## Data and what I want from them

Two silicon wafers, each carrying a silicon nitride film, are bonded nitride to nitride. A wedge holds them apart at one edge, and a crack advances slowly along the bond. I want the two parameters of its growth law from a record of crack length against time.

The data below are made for this exercise and rounded to the last digit shown. Lengths run from the wedge's contact line to the crack tip. The clock starts at the first reading, with the wedge already in place.

| Reading | Time (s) | Crack length (mm) |
|---|---|---|
| 0 | 0 | 14.03 |
| 1 | 600 | 15.17 |
| 2 | 60000 | 17.22 |
| 3, held back | 600000 | 18.32 |

Each length has an independent standard uncertainty of 0.04 mm, rounding included. The times are taken as exact. The wedge thickness is $d$ = 0.100 mm with standard uncertainty 0.001 mm. Each wafer has thickness $h$ = 0.725 mm with standard uncertainty 0.002 mm, an error shared by both wafers. I infer from readings 0 to 2 and keep reading 3 for a test.

My premises are these:

- Each wafer is a slender, linear elastic plate strip, clamped at the crack tip and bent into a cylinder.
- The wedge is rigid and its contact frictionless. Each strip is lifted by $d/2$.
- The nitride films add no bending stiffness and no residual stress.
- The motion is quasi-static, and the crack speed follows one power law over the whole record.

## Driving force

**Stiffness.** I take (001) wafers with the crack running along [110]. Let $\varepsilon$ be the bending strain along [110] and $\varepsilon_z$ the strain normal to the wafer. The in-plane strain across the strip is zero. In the cubic axes the strains are $\varepsilon_{11}=\varepsilon_{22}=\varepsilon/2$ and the engineering shear is $\gamma_{12}=\varepsilon$, so the energy density is

$$
w=\frac{C_{11}}2\left(\frac{\varepsilon^2}{2}+\varepsilon_z^2\right)+C_{12}\left(\frac{\varepsilon^2}{4}+\varepsilon\varepsilon_z\right)+\frac{C_{44}}2\varepsilon^2 .
$$

The strip carries no stress normal to its faces, so $\partial w/\partial\varepsilon_z=0$ and $\varepsilon_z=-C_{12}\varepsilon/C_{11}$. Putting this back gives $w=E'\varepsilon^2/2$ with

$$
E'=\frac{C_{11}+C_{12}+2C_{44}}2-\frac{C_{12}^2}{C_{11}} .
$$

The compiled values for silicon (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. They give $E'$ = 170 GPa.

**Energy release rate.** With $x$ measured from the crack tip towards the wedge, an end-loaded strip has the deflection

$$
y(x)=\frac d4\left(\frac{3x^2}{a^2}-\frac{x^3}{a^3}\right),\qquad y(a)=\frac d2 .
$$

Its curvature is $y''=(3d/2a^2)(1-x/a)$. The bending stiffness per unit width is $E'h^3/12$, so the two strips together store, per unit width,

$$
U=\frac{E'h^3}{12}\int_0^a (y'')^2\,dx=\frac{E'd^2h^3}{16a^3}.
$$

The wedge opening is fixed, so the wedge does no work as the crack advances, and

$$
G=-\frac{dU}{da}=\frac{K}{a^4},\qquad K=\frac{3E'd^2h^3}{16}.
$$

Over the three fitted readings $G$ falls from 3.13 to 1.38 J/m².

## Growth law and its integral

I write the power law with a reference value $G_*$, so that its prefactor is a speed:

$$
\frac{da}{dt}=v_*\left(\frac{G}{G_*}\right)^q=CG^q,\qquad C=\frac{v_*}{G_*^{\,q}} .
$$

Inserting $G=K/a^4$ and separating gives $a^{4q}\,da=CK^q\,dt$. With $n=4q+1$,

$$
a(t)^n=a_0^n+nCK^q\,t .
$$

The unknowns are $q$ and $C$.

## The exponent from length ratios

Let $L_i=\ln(a_i/a_0)$. Dividing the integrated law at $t_2$ by the same law at $t_1$ removes $C$ and $K$ together:

$$
\frac{e^{nL_2}-1}{e^{nL_1}-1}=\frac{t_2}{t_1}.
$$

So the exponent needs no modulus, wedge thickness or wafer thickness.

Before solving I check that there is one root. Define

$$
s_i=\frac1{1-e^{-nL_i}} .
$$

The logarithm of the left side has the $n$-derivative

$$
\Delta=L_2s_2-L_1s_1 .
$$

With $u=nL$, each term is $1/n$ times $u/(1-e^{-u})$. That function increases with $u$, because its derivative has the sign of $1-(1+u)e^{-u}$ and $e^u>1+u$ for $u>0$. As $L_2>L_1$, $\Delta$ is positive. The left side therefore rises steadily from $L_2/L_1$ at $n\to0$ to infinity. Here $L_2/L_1$ = 2.62 lies below $t_2/t_1$ = 100, so one positive root exists and no second one.

An upper bound comes from rewriting the condition as

$$
n(L_2-L_1)+\ln\frac{1-e^{-nL_2}}{1-e^{-nL_1}}=\ln\frac{t_2}{t_1}.
$$

The second term is positive, hence $n<\ln(t_2/t_1)/\ln(a_2/a_1)$ = 36.33. The numerical root is $n$ = 35.84, and $q=(n-1)/4$ = 8.71.

## How reading errors reach the exponent

Let $e_i=\delta a_i/a_i$ be the relative error of reading $i$. Then $\delta L_i=e_i-e_0$. Differentiating the logarithm of the root condition at fixed times gives

$$
\Delta\,\delta n+n\left(s_2\,\delta L_2-s_1\,\delta L_1\right)=0,
$$

and hence

$$
\frac{\delta n}{n}=\frac{-s_2e_2+s_1e_1+(s_2-s_1)e_0}{\Delta}.
$$

The three coefficients add to zero. A common magnification error, $e_0=e_1=e_2$, leaves $n$ unchanged, as it must when length ratios alone enter.

For independent readings with equal standard uncertainty $\sigma_a$, to first order,

$$
\sigma_q=\frac{n\sigma_a}{4\Delta}\sqrt{\frac{s_2^2}{a_2^2}+\frac{s_1^2}{a_1^2}+\frac{(s_2-s_1)^2}{a_0^2}} .
$$

With $\Delta$ = 0.122 this gives $\sigma_q$ = 0.27. My result for the exponent is $q$ = 8.7 ± 0.3.

A shared zero error $b$ in the position of the contact line behaves differently from a magnification error, since $e_i=b/a_i$. For an assumed $b$ = 0.1 mm the linear formula shifts $q$ by 0.055, which is smaller in size than $\sigma_q$.

## The prefactor

I first choose $G_*$ = 1 J/m². The corresponding crack length is $a_*=(K/G_*)^{1/4}$ = 18.7 mm. The integrated law at $t_2$ gives

$$
v_*=\frac{a_2}{nt_2}\left(\frac{a_2}{a_*}\right)^{n-1}\left(1-e^{-nL_2}\right).
$$

The result is $v_*$ = 0.489 nm/s. Because $G_*$ is one unit, the same speed expressed in m/s, 4.89 × 10⁻¹⁰, is the numerical value of $C$ when $G$ is in J/m².

Now the errors. At fixed readings, the derivative of $\ln v_*$ with respect to $n$ is

$$
B=\ln\frac{a_2}{a_*}-\frac1n+L_2(s_2-1).
$$

Adding the direct dependence on $a_2$, $a_0$ and $a_*$,

$$
\delta\ln v_*=B\,\delta n+ns_2e_2-n(s_2-1)e_0-q\,\delta\ln K .
$$

The last term follows from $(n-1)\,\delta\ln a_*=4q\cdot\tfrac14\,\delta\ln K$. I insert $\delta n$ and set $\beta=B/\Delta$:

$$
\delta\ln v_*=n\Big\{s_2(1-\beta)e_2+s_1\beta e_1+\big[(s_2-s_1)\beta-(s_2-1)\big]e_0\Big\}-q\,\delta\ln K .
$$

The reading coefficients add to $n$. A common magnification error thus changes $\ln v_*$ by $n$ times its relative size, although it leaves $n$ itself alone.

For the last term,

$$
\delta\ln K=\frac{\delta E'}{E'}+2\frac{\delta d}{d}+3\frac{\delta h}{h}.
$$

The compiled stiffnesses come without uncertainties, so I hold $E'$ fixed. I take the wedge and wafer errors as independent. They give $\sigma_{\ln K}$ = 0.022, with the wedge making the larger contribution. Multiplication by $q$ turns this into 0.19 in $\ln v_*$. The readings contribute 0.18, and the root sum of squares is 0.26. One standard uncertainty in $v_*$ is therefore a factor of 1.30.

## A better place to quote the speed

The value $G_*$ = 1 J/m² lies below the fitted interval of $G$. The speed there is an extrapolation, and it inherits the error of $q$. I can choose a reference $G_p$ that minimises the reading error instead.

The variance from the readings is a quadratic function of $\beta$. Setting its derivative to zero gives

$$
\beta_p=\frac{s_2^2/a_2^2+(s_2-s_1)(s_2-1)/a_0^2}{s_2^2/a_2^2+s_1^2/a_1^2+(s_2-s_1)^2/a_0^2}.
$$

The definition of $B$ then fixes the crack length and the reference:

$$
\ln\frac{a_2}{a_p}=\beta_p\Delta+\frac1n-L_2(s_2-1),\qquad G_p=\frac K{a_p^4}.
$$

I find $a_p$ = 15.9 mm and $G_p$ = 1.88 J/m², inside the fitted interval. From here on I hold $G_p$ at this value when errors are propagated. The speed there is $v_p$ = 118 nm/s.

| Quantity | At $G_*$ | At $G_p$ |
|---|---|---|
| Reference $G$ (J/m²) | 1 | 1.88 |
| Speed (nm/s) | 0.489 | 118 |
| Error of $\ln v$ from readings | 0.18 | 0.064 |
| Error of $\ln v$ from $d$ and $h$ | 0.19 | 0.19 |
| Combined error of $\ln v$ | 0.26 | 0.20 |

The change of reference cuts the reading error to less than half. It does nothing for the error from $d$ and $h$, which is now the larger part.

The minimum has a second use. Since $\delta\ln v$ contains $B\,\delta n$, the derivative of its variance with respect to $B$ is twice the covariance of $\delta\ln v$ and $\delta n$. At $G_p$ this covariance is zero. The power law gives $\delta\ln v(G)=\delta\ln v_p+\ln(G/G_p)\,\delta q$, so at a fixed $G$

$$
\sigma_{\ln v}^2(G)=\sigma_{p,\mathrm{read}}^2+\sigma_q^2\ln^2\frac{G}{G_p}+q^2\sigma_{\ln K}^2 ,
$$

where $\sigma_{p,\mathrm{read}}$ is the reading error of $\ln v_p$.

## Testing the held-back reading

The same law predicts the crack length at $t_3$ without using $K$:

$$
L_3=\frac1n\ln\left[1+\frac{t_3}{t_2}\left(e^{nL_2}-1\right)\right],\qquad a_3=a_0e^{L_3}.
$$

For its error I differentiate $\ln(e^{nL_3}-1)=\ln(t_3/t_2)+\ln(e^{nL_2}-1)$. With $s_3$ defined like $s_2$ and $\rho=(L_3s_3-L_2s_2)/\Delta$, the relative error of the prediction is

$$
e_3=\frac{s_2(1+\rho)}{s_3}e_2-\frac{\rho s_1}{s_3}e_1+\left[1-\frac{s_2+\rho(s_2-s_1)}{s_3}\right]e_0 .
$$

These coefficients add to one: a magnification error in the inputs rescales the prediction by the same factor.

The prediction is 18.36 mm with standard uncertainty 0.07 mm. The held-back reading is 18.32 mm. The difference, reading minus prediction, is -0.04 mm. The reading's own error is independent of the fitted readings, so the standard uncertainty of the difference is 0.08 mm. The difference is smaller than that, and reading 3 gives me no reason to reject the single power law.

The held-back reading lies close to the continuation of the curve, which passes through readings 1 and 2 by construction. The curve is the integrated law for the crack length against time, with $a_0$ = 14.03 mm and $n$ = 35.84 held fixed. The time axis is logarithmic, so reading 0, taken at $t=0$, appears only as the horizontal line from which the curve rises.

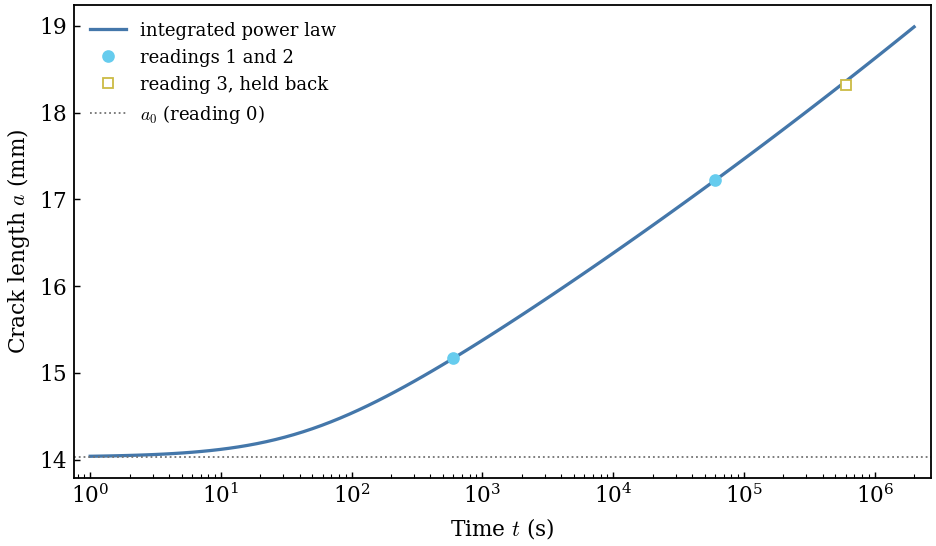

## Result

For this record I enter

$$
v(G)=v_p\left(\frac G{G_p}\right)^q
$$

with $q$ = 8.7 ± 0.3, $G_p$ = 1.88 J/m² and $v_p$ = 118 nm/s, the last uncertain by a factor of 1.22 at one standard uncertainty. To tighten $q$ I need better length ratios. To tighten $v_p$ I should first measure the wedge more closely: its thickness enters $\ln v_p$ with the weight $2q$, and its contribution exceeds those of the readings and of the wafer thickness.